# Bivariational principle and its bilinear error

## 1. Premises and conventions

- $V$ is a finite-dimensional complex vector space and $H$ a linear operator on it. $H$ need not be Hermitian.
- $|R\rangle$ is a vector of $V$; $\langle L|$ is a linear form on $V$. They are independent: $\langle L|$ need not be the adjoint of $|R\rangle$.
- $\langle L|R\rangle\neq 0$ throughout.

The functional is
$$E[L,R]=\frac{\langle L|H|R\rangle}{\langle L|R\rangle}.$$
It does not change when $\langle L|$ or $|R\rangle$ is multiplied by a nonzero number.

*Stationary* means: for every form $\langle l|$ and every vector $|r\rangle$, the derivative of $E[L+\epsilon l,\,R+\epsilon r]$ with respect to $\epsilon$ vanishes at $\epsilon=0$.

**Claim A.** $E[L,R]$ is stationary if and only if $|R\rangle$ is a right eigenvector and $\langle L|$ a left eigenvector of $H$ with the same eigenvalue. That eigenvalue is the value of $E$.

**Claim B.** Let $H|R_0\rangle=E_0|R_0\rangle$ and $\langle L_0|H=E_0\langle L_0|$. For $\langle L|=\langle L_0|+\langle\delta L|$ and $|R\rangle=|R_0\rangle+|\delta R\rangle$ with $\langle L|R\rangle\ne0$,
$$E[L,R]-E_0=\frac{\langle\delta L|(H-E_0)|\delta R\rangle}{\langle L|R\rangle}.$$
No term is dropped, and the errors need not be small.

## 2. The shift identity

For any number $w$, put $w=w\langle L|R\rangle/\langle L|R\rangle$ and subtract:
$$E[L,R]-w=\frac{\langle L|(H-w)|R\rangle}{\langle L|R\rangle}.\tag{1}$$
Both claims follow from (1) by a choice of $w$.

## 3. Proof of claim A

Write $E=E[L,R]$ for the value at the point under study. Apply (1) with $w=E$ to the displaced pair $\langle L|+\epsilon\langle l|$, $|R\rangle+\epsilon|r\rangle$. The numerator is
$$\langle L|(H-E)|R\rangle+\epsilon\big[\langle l|(H-E)|R\rangle+\langle L|(H-E)|r\rangle\big]+\epsilon^2\langle l|(H-E)|r\rangle .$$
The first term is zero by the definition of $E$. Divide by the displaced overlap, which tends to $\langle L|R\rangle\neq0$, then by $\epsilon$, and let $\epsilon\to0$:
$$\frac{dE}{d\epsilon}\bigg|_{0}=\frac{\langle l|(H-E)|R\rangle+\langle L|(H-E)|r\rangle}{\langle L|R\rangle}.\tag{2}$$

**Stationary ⇒ eigenvectors.**

- Set $|r\rangle=0$. Then $\langle l|(H-E)|R\rangle=0$ for every $\langle l|$. A vector on which every linear form vanishes is zero, so $H|R\rangle=E|R\rangle$.
- Set $\langle l|=0$. Then $\langle L|(H-E)|r\rangle=0$ for every $|r\rangle$, so $\langle L|H=E\langle L|$.

**Eigenvectors ⇒ stationary.** Let $H|R\rangle=E_0|R\rangle$ and $\langle L|H=E_0\langle L|$. Inserting the first relation in the functional gives $E=E_0$. Both terms of (2) then vanish. ∎

**The eigenvalues must agree.** If $H|R\rangle=a|R\rangle$ and $\langle L|H=b\langle L|$, evaluate $\langle L|H|R\rangle$ both ways: $(a-b)\langle L|R\rangle=0$. Since $\langle L|R\rangle\neq0$, $a=b$.

**When the overlap is nonzero.** Let $E_0$ be a simple root of the characteristic polynomial. Then $\langle L_0|R_0\rangle\neq0$:

1. The kernel of $H-E_0$ has dimension 1, so its range has dimension $\dim V-1$.
2. $\langle L_0|$ vanishes on that range. The range is therefore the full set of vectors $|x\rangle$ with $\langle L_0|x\rangle=0$.
3. If $\langle L_0|R_0\rangle$ were zero, some $|x\rangle$ would satisfy $(H-E_0)|x\rangle=|R_0\rangle$, hence $(H-E_0)^2|x\rangle=0$ with $(H-E_0)|x\rangle\neq0$.
4. Then $E_0$ would be at least a double root, a contradiction.

## 4. Proof of claim B

Apply (1) with $w=E_0$ and expand the numerator:
$$\langle L_0|(H-E_0)|R_0\rangle+\langle\delta L|(H-E_0)|R_0\rangle+\langle L_0|(H-E_0)|\delta R\rangle+\langle\delta L|(H-E_0)|\delta R\rangle .$$

- Terms one and two vanish because $(H-E_0)|R_0\rangle=0$.
- Term three vanishes because $\langle L_0|(H-E_0)=0$.

The fourth term remains. ∎

The scales of $\langle L_0|$ and $|R_0\rangle$ are free. Rescaling them changes $\langle\delta L|$ and $|\delta R\rangle$, but not the value of the right-hand side.

## 5. Consequences

**One exact side suffices.** If $|\delta R\rangle=0$ or $\langle\delta L|=0$, then $E[L,R]=E_0$, whatever the other error, as long as $\langle L|R\rangle\neq0$.

**Either sign.** Let $H$, $E_0$ and all vectors be real, $\langle L_0|R_0\rangle\neq0$, and $H\neq E_0\mathbf 1$.

1. Since $H-E_0\neq0$, there are $\langle a|$ and $|b\rangle$ with $k=\langle a|(H-E_0)|b\rangle\neq0$.
2. Take $\langle\delta L|=\pm\epsilon\langle a|$ and $|\delta R\rangle=\epsilon|b\rangle$.
3. Claim B gives
$$\lim_{\epsilon\to0}\frac{E-E_0}{\epsilon^2}=\pm\frac{k}{\langle L_0|R_0\rangle}.$$

Both signs occur arbitrarily close to the solution. The stationary point is a saddle, and $E[L,R]$ is no bound on $E_0$.

**The variational bound as a special case.** Let $H$ be Hermitian, $E_0$ its lowest eigenvalue, and $\langle L|$ the adjoint of $|R\rangle$. Choose $\langle L_0|$ as the adjoint of $|R_0\rangle$. Then $\langle\delta L|$ is the adjoint of $|\delta R\rangle$, the numerator is an expectation value of $H-E_0\ge0$, and $E\ge E_0$. The bound rests on tying the bra to the ket.

## 6. The coupled-cluster Lagrangian

Let $|\Phi\rangle$ be a normalised reference determinant and $\tau_\mu$ commuting excitation operators with $\langle\Phi|\tau_\mu=0$. The states $|\mu\rangle=\tau_\mu|\Phi\rangle$ are orthonormal. Put $T=\sum_\mu t_\mu\tau_\mu$, $\Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger$ and
$$|R\rangle=e^{T}|\Phi\rangle,\qquad \langle L|=\langle\Phi|(1+\Lambda)e^{-T},\qquad \bar H=e^{-T}He^{T}.$$
The exponentials cancel in the overlap, and $\langle\Phi|\Lambda|\Phi\rangle=\sum_\mu\lambda_\mu\langle\mu|\Phi\rangle=0$. Hence $\langle L|R\rangle=1$ and
$$E[L,R]=\langle\Phi|(1+\Lambda)\bar H|\Phi\rangle ,$$
which is the coupled-cluster Lagrangian. Because the $\tau_\mu$ commute with $T$, $\partial\bar H/\partial t_\mu=[\bar H,\tau_\mu]$. The stationarity conditions are
$$\frac{\partial E}{\partial\lambda_\mu}=\langle\mu|\bar H|\Phi\rangle=0,\qquad
\frac{\partial E}{\partial t_\mu}=\langle\Phi|(1+\Lambda)[\bar H,\tau_\mu]|\Phi\rangle=0 .\tag{3}$$

**Complete excitation set** ($|\Phi\rangle$ and all $|\mu\rangle$ span $V$).

- The first condition leaves $\bar H|\Phi\rangle=E|\Phi\rangle$. Multiply by $e^T$: $H|R\rangle=E|R\rangle$.
- With this, $[\bar H,\tau_\mu]|\Phi\rangle=(\bar H-E)|\mu\rangle$. The second condition says that $\langle\Phi|(1+\Lambda)(\bar H-E)$ vanishes on every $|\mu\rangle$. It also vanishes on $|\Phi\rangle$, so it is zero. Multiply by $e^{-T}$ from the right: $\langle L|H=E\langle L|$.

**Truncated set.** Conditions (3) hold for the retained $\mu$ alone, and $|R\rangle$, $\langle L|$ need not be eigenvectors. Claim B still applies, since it holds for any pair with nonzero overlap:
$$E_{\rm CC}-E_0=\langle\delta L|(H-E_0)|\delta R\rangle .$$
Once the amplitude equations $\langle\mu|\bar H|\Phi\rangle=0$ hold, $E$ does not depend on the retained $\lambda_\mu$. The right-hand side then has the same value for every $\Lambda$ in the truncated set.

## 7. Illustration: H⁻ in a two-function s basis

**Model.** Atomic units, fixed nucleus of charge 1, nonrelativistic Hamiltonian. The basis is
$$\chi_i=\sqrt{\zeta_i^3/\pi}\;e^{-\zeta_i r},\qquad i=1,2,$$
with assumed exponents $\zeta_1=$ 1.0 and $\zeta_2=$ 0.3 (in inverse bohr). $V$ is the singlet space of two electrons in this basis, and $H$ is the Hamiltonian projected on $V$. $E_0$ is its lowest eigenvalue, an energy of this model.

**One-electron integrals.** The overlap is $s_{ij}=8(\zeta_i\zeta_j)^{3/2}/(\zeta_i+\zeta_j)^3$. From
$$\left(-\tfrac12\nabla^2-\tfrac1r\right)\chi_j=\left(-\tfrac12\zeta_j^2+\frac{\zeta_j-1}{r}\right)\chi_j,\qquad \langle\chi_i|\tfrac1r|\chi_j\rangle=\tfrac12(\zeta_i+\zeta_j)s_{ij}$$
follows
$$h_{ij}=\tfrac12 s_{ij}\,(\zeta_i\zeta_j-\zeta_i-\zeta_j).$$

**Two-electron integrals.** The density $e^{-qr}$ has the potential
$$\frac{8\pi}{q^3r}\left[1-\left(1+\tfrac12qr\right)e^{-qr}\right].$$
Integrating it against $e^{-pr}$ gives
$$\frac{32\pi^2}{q^3}\left[\frac1{p^2}-\frac1{(p+q)^2}-\frac{q}{(p+q)^3}\right]=\frac{32\pi^2(p^2+3pq+q^2)}{p^2q^2(p+q)^3}.$$
With $p=\zeta_i+\zeta_k$, $q=\zeta_j+\zeta_l$ and the normalisation factors,
$$(ik|jl)=(\zeta_i\zeta_j\zeta_k\zeta_l)^{3/2}\,\frac{32(p^2+3pq+q^2)}{p^2q^2(p+q)^3}.$$

**Orthonormal orbitals.** Take $\varphi_1=\chi_1$ and $\varphi_2=(\chi_2-s_{12}\chi_1)/\sqrt{1-s_{12}^2}$, and transform the integrals linearly. From here $h_{ij}$ and $(ik|jl)$ refer to the $\varphi_i$. The spatial singlet functions
$$\Phi_0=\varphi_1\varphi_1,\qquad \Phi_S=(\varphi_1\varphi_2+\varphi_2\varphi_1)/\sqrt2,\qquad \Phi_D=\varphi_2\varphi_2$$
are orthonormal. Their matrix elements, in hartree, are

- $H_{00}=2h_{11}+(11|11)=$ -0.37500
- $H_{0S}=\sqrt2\,[h_{12}+(11|12)]=$ -0.14469
- $H_{0D}=(12|12)=$ 0.03082
- $H_{SS}=h_{11}+h_{22}+(11|22)+(12|12)=$ -0.36002
- $H_{SD}=\sqrt2\,[h_{12}+(12|22)]=$ -0.02079
- $H_{DD}=2h_{22}+(22|22)=$ -0.08437

**Exact pair in the model.** The lowest eigenvalue is $E_0=$ -0.51254 hartree. Scale its eigenvector to $R_0=\Phi_0+c_S\Phi_S+c_D\Phi_D$. The last two rows of the eigenvalue equation give $c_S=$ 0.9451 and $c_D=$ -0.0261. The matrix is real and symmetric, so $\langle L_0|$ has the same coefficients. Put $N_0=\langle L_0|R_0\rangle=1+c_S^2+c_D^2=$ 1.8938.

**Errors.** Change the coefficient of $\Phi_D$ by $x$ in the bra and by $y$ in the ket. Then $\langle L|R\rangle=N_0+(x+y)c_D+xy$, and claim B gives
$$E-E_0=\frac{xy\,(H_{DD}-E_0)}{N_0+(x+y)c_D+xy}.$$
Take the trial size $\delta=$ 0.1:

| bra error $x$ | ket error $y$ | $E-E_0$ in millihartree |
|---|---|---|
| $-\delta$ | $0$ | 0 |
| $+\delta$ | $+\delta$ | 2.26 |
| $-\delta$ | $+\delta$ | −2.27 |
| $-\delta/2$ | $+\delta/2$ | −0.566 |

- Row 1: with an exact ket, the wrong bra costs nothing.
- Row 2: bra and ket are equal, and the energy lies above $E_0$, as the variational bound requires.
- Row 3: reversing the bra error puts the energy below $E_0$.
- Row 4: halving both errors of row 3 divides the energy error by $(4N_0-\delta^2)/(N_0-\delta^2)=$ 4.016. This ratio tends to 4 as $\delta\to0$, the mark of an error bilinear in $\langle\delta L|$ and $|\delta R\rangle$.

The step "Either sign" of section 5 is illustrated here by $E-E_0$ in the H⁻ model, plotted against the ket error $y$ for three choices of the bra error $x$, with $\zeta_1=$ 1.0 and $\zeta_2=$ 0.3 inverse bohr held fixed. Equal errors raise the energy above $E_0$ and opposite errors lower it below $E_0$, so the stationary point is a saddle. With the exact bra, the energy stays at $E_0$ for every ket error shown.

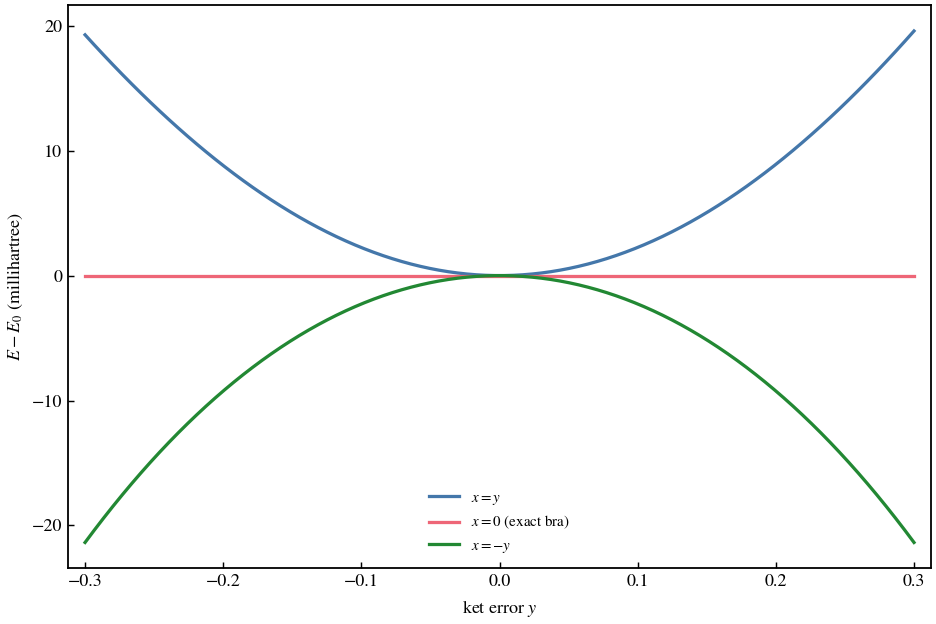

